# Why must a silicide with an odd electron count be metallic, and how can CoSi be a semimetal with an even one?

## Question

I want to decide from an electron count whether a silicide is metallic. The rule I have in mind says that a non-magnetic crystal with an odd number of valence electrons per cell is a metal.

Take CoSi as a non-magnetic semimetal with four formula units in its primitive cell. With 9 valence electrons from Co and 4 from Si, I get 13 per formula unit, which is odd, and 52 per cell, which is even. Which number counts? If it is the even one, how can there be no gap?

The argument that "each band holds two electrons" also seems to need spin-degenerate bands, which I do not want to assume when there is spin–orbit coupling. Can the rule be derived in two independent ways, and what does each derivation need?

## Answer

The number that counts is $\nu$, the number of valence electrons per **primitive cell**, and the rule works in one direction:

> In band theory, a non-magnetic crystal with odd $\nu$ is metallic. An even $\nu$ permits a gap but does not ensure one.

The first derivation below counts Bloch states and uses time reversal. The second uses neither Bloch states nor time reversal: it constructs a low-lying excited state of all the electrons together.

### Conventions

The crystal is periodic, its nuclei are fixed and the temperature is zero. The primitive lattice vectors are $\mathbf a_i$, and the reciprocal vectors $\mathbf b_j$ obey $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. The electron mass is $m$, and $\boldsymbol\sigma$ denotes the Pauli matrices. A closed atomic subshell holds an even number of electrons, so the parity of $\nu$ does not depend on which closed subshells are assigned to the core.

Impose periodic boundary conditions on a supercell with edges $N_1\mathbf a_1$, $N_2\mathbf a_2$, $N_3\mathbf a_3$. It contains $N_c=N_1N_2N_3$ cells and $N_e=\nu N_c$ electrons. Take $N_1$ even, so that $N_e$ is even for either parity of $\nu$.

Call the crystal **gapped** if there is a fixed $E_g>0$ such that, in every such supercell with sufficiently long edges, the ground state is unique and lies at least $E_g$ below every other state of $N_e$ electrons. In band theory the electrons move independently in a periodic potential. The definition then says that the lowest empty level lies at least $E_g$ above the highest filled one.

**Metallic** means not gapped. It includes semimetals, in which bands overlap slightly or touch at the Fermi energy.

### Derivation 1: Bloch states and Kramers pairs

Take the one-electron Hamiltonian

$$
h=\frac{\mathbf p^2}{2m}+V(\mathbf r)+\frac{\hbar}{4m^2c^2}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p),
\tag{1}
$$

where $V$ is real and has the periodicity of the lattice, and $c$ is the speed of light. Here "non-magnetic" means that $h$ contains no exchange field or magnetic field and is invariant under time reversal.

**Step 1. Count the states in a band.** By Bloch's theorem the eigenstates carry a wave vector $\mathbf k$. The boundary conditions allow

$$
\mathbf k=\sum_{i=1}^3\frac{n_i}{N_i}\,\mathbf b_i,\qquad n_i=0,1,\dots,N_i-1,
$$

which gives $N_c$ inequivalent values. At each $\mathbf k$, order the eigenvalues as $\varepsilon_1(\mathbf k)\le\varepsilon_2(\mathbf k)\le\dots$, listing each spinor state separately. Every band so defined is a continuous function on the Brillouin zone. It holds $N_c$ electrons, that is, **one** per cell. No spin degeneracy has been assumed.

**Step 2. Express the gap through the bands.** Suppose the crystal is gapped. In a large supercell, let $\mu$ be the energy midway between the highest filled and the lowest empty level. No level then lies closer to $\mu$ than $E_g/2$.

No band can take the value $\mu$ anywhere in the zone. If one did, continuity would put a level closer to $\mu$ than $E_g/2$ at a neighbouring allowed $\mathbf k$, once the mesh is fine enough.

The zone is connected, so each band lies either wholly below $\mu$ or wholly above it. If $M$ bands lie below, they hold $MN_c$ electrons. This must equal $\nu N_c$, so $M=\nu$. A gap therefore requires

$$
\Delta\equiv\min_{\mathbf k}\varepsilon_{\nu+1}(\mathbf k)-\max_{\mathbf k}\varepsilon_\nu(\mathbf k)>0 .
\tag{2}
$$

Conversely, if $\Delta>0$, the lowest $\nu$ bands are filled in a supercell of any shape, and each excitation costs at least $\Delta$. Condition (2) is thus equivalent to being gapped.

**Step 3. Pair the levels at the zone centre.** Time reversal is the operator $\Theta=i\sigma_yK$, with $K$ complex conjugation. It reverses both $\mathbf p$ and $\boldsymbol\sigma$ and leaves $\mathbf r$ unchanged, so it commutes with each term of (1). It also satisfies

$$
\Theta^2=-1,\qquad \langle\Theta\phi|\Theta\psi\rangle=\langle\psi|\phi\rangle .
$$

Because it conjugates the Bloch phase, $\Theta$ takes $\mathbf k$ to $-\mathbf k$. An eigenstate $\psi$ at $\mathbf k=0$ therefore has a partner $\Theta\psi$ at the same wave vector and the same energy. The two properties above give

$$
\langle\Theta\psi|\psi\rangle=\langle\Theta\psi|\Theta^2\psi\rangle=-\langle\Theta\psi|\psi\rangle ,
$$

so the overlap vanishes and the partner is a different state.

If the same level contains a further state $\phi$ orthogonal to both $\psi$ and $\Theta\psi$, then

$$
\langle\Theta\phi|\Theta\psi\rangle=\langle\psi|\phi\rangle=0,\qquad
\langle\Theta\phi|\psi\rangle=-\langle\Theta\psi|\phi\rangle=0 .
$$

Hence $\phi$ and $\Theta\phi$ form a second pair, orthogonal to the first. Repeating the argument exhausts the level, whose degeneracy is therefore even. This is Kramers' theorem, and in the ordered list it reads

$$
\varepsilon_{2l-1}(0)=\varepsilon_{2l}(0),\qquad l=1,2,\dots
\tag{3}
$$

**Step 4. Odd $\nu$.** For odd $\nu$, equation (3) joins band $\nu$ to band $\nu+1$ at the zone centre. A minimum over the zone cannot exceed the value at one point, and a maximum cannot fall below it, so

$$
\Delta\le\varepsilon_{\nu+1}(0)-\varepsilon_\nu(0)=0 .
$$

Condition (2) fails, and **the crystal is metallic**.

Without spin–orbit coupling the two bands coincide at every $\mathbf k$, and $\Delta$ is minus their common width. This is the argument with two electrons per band. The derivation shows that degeneracy at a single wave vector is enough.

**Step 5. Even $\nu$.** Equation (3) now pairs band $\nu$ with band $\nu-1$ and places no condition on $\Delta$. To show that both signs occur, take a model with $\nu$ equal to 52 on a simple cubic lattice of spacing $a$, without spin–orbit coupling.

Let 25 orbitals per cell form flat bands below all the others, holding 50 electrons. Two further orbitals have on-site energies $\pm D/2$, with $D>0$. Each is coupled to the same orbital in the six neighbouring cells by a hopping amplitude $-t$, with $t>0$. They give the spin-degenerate bands

$$
\varepsilon_\pm(\mathbf k)=\pm\frac D2-2t\,(\cos k_xa+\cos k_ya+\cos k_za).
$$

Two electrons per cell remain for these bands, so $\varepsilon_\nu=\varepsilon_-$ and $\varepsilon_{\nu+1}=\varepsilon_+$. The minimum of $\varepsilon_+$ is $D/2-6t$, at the zone centre. The maximum of $\varepsilon_-$ is $-D/2+6t$, at the zone corner. Therefore

$$
\Delta=D-12t .
\tag{4}
$$

With an assumed $t$ of 0.25 eV and an assumed $D$ of 4 eV, the model has a gap of 1.0 eV. With an assumed $D$ of 2.8 eV instead, its bands overlap by 0.20 eV.

In the second case electrons move from the top of the lower band to the bottom of the upper one. The shift $\mathbf k\to\mathbf k+(\pi/a)(1,1,1)$ turns $\varepsilon_+$ into $-\varepsilon_-$, so a Fermi energy of zero gives equal numbers of electrons and holes. The model is then a semimetal, with an electron pocket at the zone centre and a hole pocket at the corner.

The gapped case and the semimetal are compared in the figure, which shows $\varepsilon_\pm$ from the zone centre to the corner with the same $t$ of 0.25 eV and the same 52 electrons per cell. For $D$ equal to 4 eV, the bands stay on opposite sides of zero and leave a gap of 1.0 eV. For $D$ equal to 2.8 eV, $\varepsilon_+$ dips below zero at the centre and $\varepsilon_-$ rises above it at the corner, so the bands overlap by 0.20 eV although they never touch.

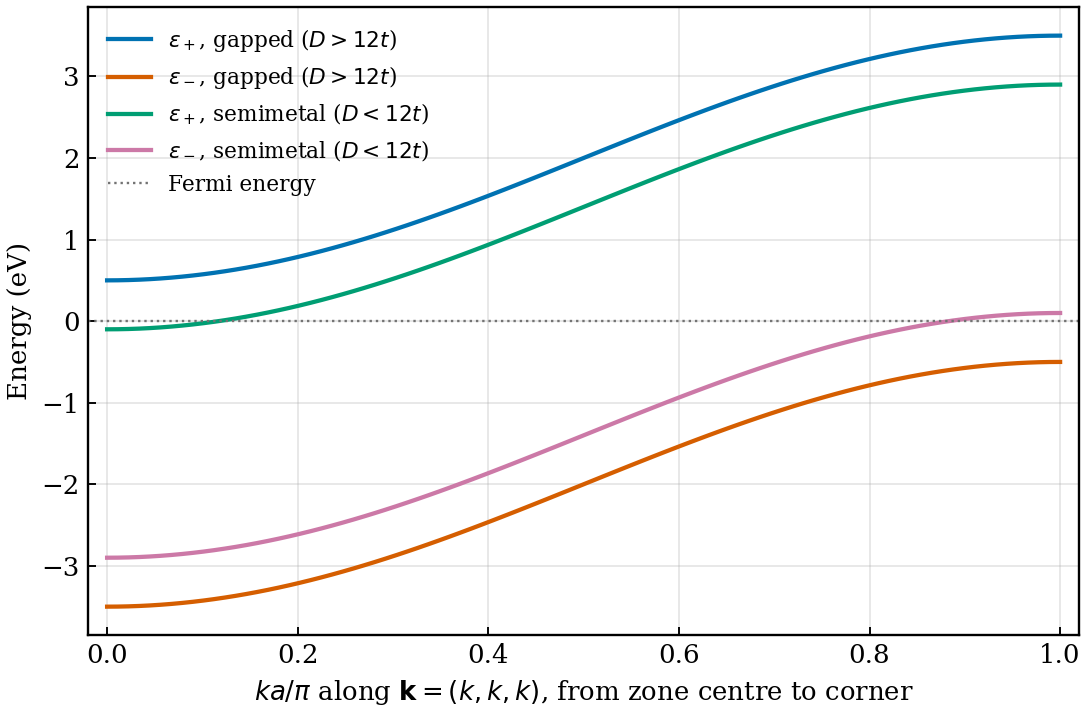

Neither outcome needs fine tuning. By Weyl's inequality, a perturbation with the periodicity of the lattice and operator norm $w$ shifts each ordered eigenvalue at each $\mathbf k$ by at most $w$, so the sign of $\Delta$ survives whenever $w<|\Delta|/2$. **The same even count allows both a gap and a semimetal.**

### Derivation 2: twisting the many-electron state

This route is a variational argument of the Lieb–Schultz–Mattis type. Take

$$
H=\sum_{j=1}^{N_e}\left[\frac{\mathbf p_j^2}{2m}+V(\mathbf r_j)\right]+\sum_{i<j}W(\mathbf r_i-\mathbf r_j).
\tag{5}
$$

The potential $V$ is local and lattice-periodic. The pair interaction $W$ is even and has the periodicity of the supercell. Neither depends on spin, and band theory is the case $W=0$.

Suppose the crystal is gapped, with normalised ground state $\Psi$ and ground-state energy $E_0$. Choose a large supercell with $N_2$ and $N_3$ odd.

**Step 1. Find the quantum numbers of the ground state.** Let $P_j=(1+\sigma_{z,j})/2$ project electron $j$ onto spin up. The number $N_\uparrow=\sum_jP_j$ commutes with $H$, so it has a definite value in the unique state $\Psi$. Turning all spins over also commutes with $H$, and it exchanges $N_\uparrow$ with $N_e-N_\uparrow$. Uniqueness then requires

$$
N_\uparrow=\frac{N_e}{2}=\frac{\nu N_1N_2N_3}{2}.
\tag{6}
$$

Let $T$ be the unitary operator that replaces every $\mathbf r_j$ in a wave function by $\mathbf r_j+\mathbf a_1$. It commutes with $H$, so $T\Psi=\tau\Psi$ with $|\tau|=1$.

**Step 2. Define the twist.** Give the spin-up electrons a phase that winds once along the supercell:

$$
U=\exp\Big(i\,\mathbf q\cdot\sum_jP_j\,\mathbf r_j\Big),\qquad \mathbf q=\frac{\mathbf b_1}{N_1}.
$$

Since $\mathbf q\cdot N_1\mathbf a_1=2\pi$ and $\mathbf q\cdot\mathbf a_2=\mathbf q\cdot\mathbf a_3=0$, the operator $U$ preserves the boundary conditions. It is symmetric in the electrons, so it preserves antisymmetry, and it is unitary. Thus $U\Psi$ and $U^\dagger\Psi$ are normalised trial states with $N_e$ electrons.

**Step 3. Translate the twisted states.** Under $T$, each spin-up electron adds $\mathbf q\cdot\mathbf a_1=2\pi/N_1$ to the phase of $U$. With (6),

$$
T\,U\Psi=e^{2\pi iN_\uparrow/N_1}\,U\,T\Psi=(-1)^{\nu N_2N_3}\,\tau\,U\Psi .
\tag{7}
$$

The same sign appears for $U^\dagger\Psi$. If $\nu$ is odd, both trial states have the eigenvalue $-\tau$. Eigenvectors of a unitary operator with different eigenvalues are orthogonal, so both are orthogonal to $\Psi$.

**Step 4. Compute their energy.** The twist commutes with $V$ and $W$, which depend on positions and not on spin. It shifts the momenta according to

$$
U^\dagger\mathbf p_jU=\mathbf p_j+\hbar\mathbf qP_j .
$$

Squaring this and using $P_j^2=P_j$ gives

$$
U^\dagger HU=H+\frac{\hbar}{m}\,\mathbf q\cdot\sum_jP_j\mathbf p_j+\frac{\hbar^2q^2}{2m}N_\uparrow .
$$

For $UHU^\dagger$ the sign of $\mathbf q$ is reversed, so the linear term cancels in the average of the two. The mean energy of the two trial states therefore exceeds $E_0$ by

$$
\delta E=\frac{\hbar^2q^2}{2m}N_\uparrow
=\frac{\hbar^2|\mathbf b_1|^2\,\nu}{4m}\,\frac{N_2N_3}{N_1}.
\tag{8}
$$

No expansion in $q$ has been made, and neither $V$ nor $W$ appears in the result.

**Step 5. Odd $\nu$.** By the variational principle, a normalised state orthogonal to $\Psi$ has a mean energy of at least $E_0+E_g$. Step 3 shows that this applies to both trial states, and hence to their average:

$$
E_g\le\frac{\hbar^2|\mathbf b_1|^2\,\nu}{4m}\,\frac{N_2N_3}{N_1}.
\tag{9}
$$

Hold $N_2$ and $N_3$ at any odd values, however large, and let $N_1$ grow. The right side tends to zero, which contradicts a fixed $E_g>0$. The crystal is not gapped, and for $W=0$ this says that **it is metallic in band theory**.

**Step 6. Even $\nu$ permits a gap.** The sign in (7) is now positive, so orthogonality is no longer enforced and (9) does not follow.

For a gapped example, set $W=0$ and divide space into cubes of side $a$ by impenetrable walls. Each cube has the levels

$$
\varepsilon=\frac{\pi^2\hbar^2}{2ma^2}\,s,\qquad s=l_x^2+l_y^2+l_z^2,
$$

with positive integers $l_x,l_y,l_z$. The lowest shells are:

| $s$ | 3 | 6 | 9 | 11 | 12 | 14 | 17 | 18 | 19 | 21 |
|---|---|---|---|---|---|---|---|---|---|---|
| Orbitals | 1 | 3 | 3 | 3 | 1 | 6 | 3 | 3 | 3 | 6 |

The shells up to $s=19$ contain 26 orbitals, which 52 electrons fill completely. The next shell has $s=21$, so in every supercell the lowest excitation costs

$$
E_g=(21-19)\,\frac{\pi^2\hbar^2}{2ma^2}=\frac{\pi^2\hbar^2}{ma^2}.
$$

For an assumed side of 0.5 nm, this model has a gap of 3.01 eV.

**Step 7. Even $\nu$ does not ensure a gap.** Keep the cubic lattice, the electron count and $W=0$, with $\mathbf a_1$ along $x$. Replace the walls by the model potential

$$
V=V_0\,(\cos X\sin Y+\sin X\sin Z+\cos Y+\cos Z),
$$

where $(X,Y,Z)=(2\pi/a)(x,y,z)$ and $V_0\ne0$. Its Fourier components include the wave vectors $(0,1,0)$, $(0,0,1)$ and $(1,1,0)$ in units of $2\pi/a$. These generate the whole simple cubic reciprocal lattice, so the cube of side $a$ is a primitive cell.

Substitution shows that $V$ is unchanged by the screw motion

$$
(x,y,z)\to(x+a/4,\,-z,\,y).
$$

For $N_2=N_3$ this motion also respects the boundary conditions. The unitary operator $S$ that applies it to all electron positions then commutes with $H$, and a unique ground state would obey $S\Psi=\tau'\Psi$.

Under $S$, each spin-up electron adds $qa/4=\pi/(2N_1)$ to the phase of $U$. In place of (7) we obtain

$$
S\,U\Psi=e^{i\pi\nu N_2^2/4}\,\tau'\,U\Psi .
$$

Here $\nu/4$ equals 13 and $N_2$ is odd, so the phase factor is $-1$. The trial states are again orthogonal to $\Psi$, and (9) applies with $|\mathbf b_1|=2\pi/a$:

$$
E_g\le\frac{\pi^2\hbar^2}{ma^2}\,\frac{\nu N_2^2}{N_1}.
$$

With the same assumed $a$, a cross-section of 3 by 3 cells and a length of 1000000 cells, the right side is 1.41 meV. It tends to zero as $N_1$ grows. **This model has an even count and is metallic for every strength $V_0$.**

### What each route assumes

| Premise | Derivation 1 | Derivation 2 |
|---|---|---|
| Periodicity | Gives Bloch bands | Gives the translation $T$ |
| Independent electrons | Required | Not required |
| Meaning of "non-magnetic" | Time reversal with $\Theta^2=-1$ | Spin-independent $H$, giving (6) |
| Spin–orbit coupling | Allowed | Excluded |
| Form of the Hamiltonian | Any with continuous bands | Kinetic energy $\mathbf p^2/2m$ and local potentials |
| Inversion symmetry | Not used | Not used |
| Limit taken | Dense mesh of wave vectors | $N_1\to\infty$ at fixed odd $N_2$, $N_3$ |

**Independent electrons.** Derivation 1 needs one-electron levels to count. Derivation 2 holds with interactions, but it then establishes less than metallic conduction. Its trial states have the same electron number as $\Psi$, so (9) excludes a unique gapped ground state without bounding the energy needed to add or remove an electron. For $W=0$ the lowest excitation moves one electron from the highest filled level to the lowest empty one, and (9) bounds the band gap itself.

**Spin.** Derivation 2 needs $N_\uparrow$ to be conserved and $U$ to commute with every term except the kinetic energy. The spin–orbit term in (1) does not in general meet these conditions. It does preserve time reversal, so Derivation 1 covers it.

**Shape of the supercell.** The energy (8) is proportional to $N_2N_3/N_1$, which grows if all three edges are enlarged in proportion. Derivation 2 therefore relies on the gap persisting in long supercells. In band theory this follows from (2), which makes no reference to shape. With interactions it is a premise, contained in the definition of "gapped".

**Absence of magnetism.** Both routes need this premise. Take a single cubic band with hopping $-t$ and add an exchange term $-J\sigma_z$ with $J>0$. The two spin bands have the form $\varepsilon_\pm$ with $D=2J$, so by (4) there is a gap $2J-12t$ at $\nu=1$ when $J>6t$. The exchange term breaks time reversal, which removes the pairing (3). It also makes $N_\uparrow=N_c$ in place of (6), so the phase in (7) becomes $+1$.

**The primitive cell.** Both routes count electrons per period of the actual Hamiltonian. Consider a chain with one electron per site and alternating hopping amplitudes $-t_1$ and $-t_2$, with $t_1,t_2>0$ and period $d$. Its bands are

$$
\varepsilon(k)=\pm\left|t_1+t_2e^{ikd}\right|=\pm\sqrt{t_1^2+t_2^2+2t_1t_2\cos kd},
$$

with a gap of $2|t_1-t_2|$ at $k=\pi/d$. For $t_1\ne t_2$ the primitive cell has two sites and $\nu=2$. An odd count per site, or per formula unit, therefore does not by itself forbid a gap.

For CoSi with four formula units per primitive cell, the relevant count is 52, and the odd count of 13 per formula unit does not trigger the rule. The models above realise a gap, a band overlap and a symmetry-enforced absence of a gap at this same even count. The semimetal of the question is thus consistent with the rule, but it cannot be deduced from the parity of $\nu$. By contrast, a non-magnetic crystal of composition CoSi₂ with one formula unit per primitive cell has $\nu$ equal to 17, and it is metallic in band theory whatever its periodic potential.